Quantum back-action limit of sideband cooling

Problem. A driven cavity cools a mechanical mode of angular frequency Ω. Find the lowest phonon number, its limiting forms and its crossovers. Evaluate them for a silicon nitride membrane with Ω/2π = 1 MHz in a cavity of equal linewidth.

1. Premises and rates

Let κ be the cavity's energy decay rate (full linewidth), Δ the drive frequency minus the statically shifted cavity frequency, and γ the mechanical energy damping rate into a bath of occupation n_th. With a the cavity fluctuation and b the phonon operator, the linearised Hamiltonian is

H/ħ = −Δa†a + Ωb†b − g(a + a†)(b + b†),

where g² is proportional to the intracavity photon number. The drive is shot-noise limited, so the input to a is vacuum noise. We take γ ≪ κ, Ω and, in parts 1 to 5, weak coupling, g ≪ κ, Ω.

The uncoupled field a + a† has the correlation function exp(iΔt − κ|t|/2). By the golden rule, g² times its Fourier transform at ±Ω gives the cooling and heating rates

A₋ = g²κ/[κ²/4 + (Δ + Ω)²],
A₊ = g²κ/[κ²/4 + (Δ − Ω)²].

Level m goes down at the rate mA₋ and up at the rate (m + 1)A₊. The mean occupation therefore obeys

dn/dt = −Γn + A₊ − γ(n − n_th), with Γ = A₋ − A₊.

The optical damping Γ is positive for Δ < 0, which we assume.

2. Dimensional analysis and minimum

Five frequencies give four ratios, so the steady n depends on n_th and on

s = (κ/2)/Ω, d = −Δ/Ω, g/Ω, C = 4g²/(κγ).

For γ = 0, g² cancels, leaving the back-action occupation

n_ba = A₊/Γ = [s² + (1 − d)²]/(4d) = (d₀²/d + d)/4 − 1/2,

where d₀ = √(1 + s²). Its derivative vanishes at d = d₀, so

n_min = [√(1 + s²) − 1]/2 at Δ = −√(Ω² + κ²/4).

3. Small and large linewidth

For resolved sidebands, s ≪ 1, expanding the root gives

n_min = (s²/4)[1 − s²/4 + …], −Δ = Ω[1 + s²/2 + …].

For s ≫ 1,

n_min = s/2 − 1/2 + Ω/(2κ) + …, −Δ = κ/2 + Ω²/κ + ….

The leading terms of n_min cross at κ/Ω = 4, where n_min = (√5 − 1)/2. An occupation below one requires κ/Ω < 4√2.

How well do the two leading terms describe the lowest occupation at a given linewidth? The plot compares them with the full n_min as a function of κ/Ω = 2s, for γ = 0, weak coupling and the optimum detuning at each linewidth. The quadratic growth turns into linear growth, and both terms lie above the full result: at the crossover they give one phonon instead of 0.618, while at the membrane's κ = Ω the resolved limit is already close to n_min = 0.0590.

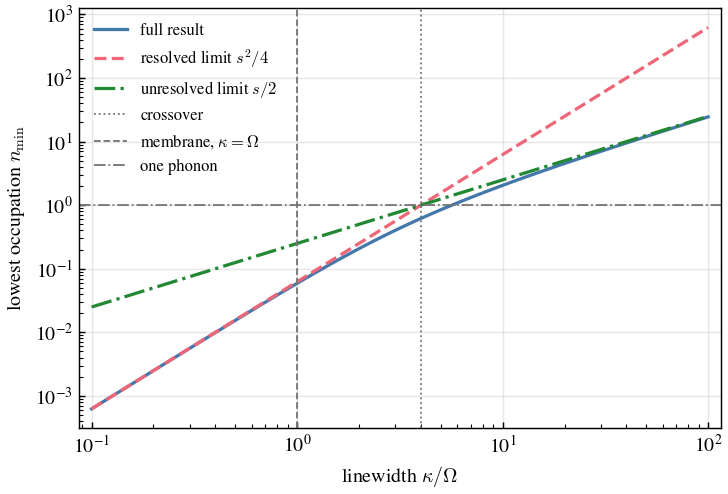

At the optimum, detailed balance gives successive levels the population ratio A₊/A₋ = (d₀ − 1)/(d₀ + 1). The state is thus thermal, with

k_B T_min = ħΩ/[2 arsinh(1/s)].

This tends to ħΩ/[2 ln(2/s)] for small s and to (ħκ/4)[1 + 1/(6s²)] for large s.

4. Small and large detuning

For d ≪ d₀, n_ba ≈ d₀²/(4d) − 1/2. For d ≫ d₀, n_ba ≈ d/4 − 1/2. These branches cross at the optimum. Writing d = d₀ exp(u) gives

n_ba = (d₀ cosh u − 1)/2,

so n_ba ≤ 2n_min while cosh u ≤ 2 − 1/d₀. For small s this window is Δ ≈ −Ω ± κ/2. For large s it runs from d/d₀ = 2 − √3 to 2 + √3.

5. Small and large cooperativity

At d = d₀ the denominators of A∓ equal 2d₀(d₀ ∓ 1)Ω², whence Γ = 4g²/(κd₀). Restoring the bath,

n = (C n_min + d₀n_th)/(C + d₀).

For C ≪ d₀, n ≈ n_th − (n_th − n_min)C/d₀.
For C ≫ d₀, n ≈ n_min + (n_th − n_min)d₀/C.

Back-action and bath contribute equally at C₁ = d₀n_th/n_min, that is, at g₁ = √(C₁κγ)/2.

6. Finite coupling

Set γ = 0, b = (x + ip)/√2 and a = (X + iY)/√2. Apart from the noise input,

dx/dt = Ωp, dp/dt = −Ωx + 2gX,
dX/dt = −κX/2 − ΔY, dY/dt = −κY/2 + ΔX + 2gx.

Let M be the matrix of this system. Its eigenvalues, in units of Ω, solve (λ² + 1)[(λ + s)² + d²] = 4d(g/Ω)². The Routh–Hurwitz criterion then gives stability for

η = 4d(g/Ω)²/(s² + d²) < 1.

The symmetrised covariance matrix V of (x, p, X, Y) satisfies MV + VMᵀ + diag(0, 0, κ/2, κ/2) = 0. Elimination yields

⟨xX⟩ = (g/Ω)/[2(1 − η)], ⟨p²⟩ = n_ba + 1/2, ⟨x²⟩ = ⟨p²⟩ + 2(g/Ω)⟨xX⟩.

Hence

n = (⟨x²⟩ + ⟨p²⟩ − 1)/2 = n_ba + (g/Ω)²/[2(1 − η)].

The leading correction is (g/Ω)²/2. At d = d₀, n diverges at g_s² = Ω²(1 + 2s²)/(4d₀). The added term equals n_min at g₂, where

1/g₂² = 1/(2n_minΩ²) + 1/g_s².

Thus g₂² tends to κ²/8 for small s and to κΩ/6 for large s. The back-action plateau n ≈ n_min occupies g₁ ≪ g ≪ g₂, for n_th ≫ n_min.

On it, the leading corrections of parts 5 and 6 add. Their sum is smallest at

g_opt⁴ = d₀(n_th − n_min)κγΩ²/2,

where n ≈ n_min + (g_opt/Ω)².

7. Numbers

With κ = Ω we have s = 1/2, and no material constant enters the limit:

Optimum detuning: Δ/2π = −1.118 MHz.
Lowest occupation: n_min = 0.0590.
Resolved-limit estimate: 0.0625, too high by 5.9 %.
Temperature: T_min = 1.66 × 10⁻⁵ K.
Window n_ba ≤ 2n_min: −Δ/2π from 0.709 to 1.76 MHz.
Upper crossover: g₂/2π = 295 kHz.
Instability: g_s/2π = 579 kHz.

For the bath, take a model membrane with an assumed quality factor Ω/γ = 10⁸ at T = 0.1 K. Then n_th = 1/[exp(ħΩ/k_BT) − 1] = 2080, C₁ = 3.95 × 10⁴ and g₁/2π = 9.93 kHz. The model's best coupling at d = d₀ is g_opt/2π = 58.4 kHz. It gives n ≈ 0.0624, which is 5.8 % above the back-action limit.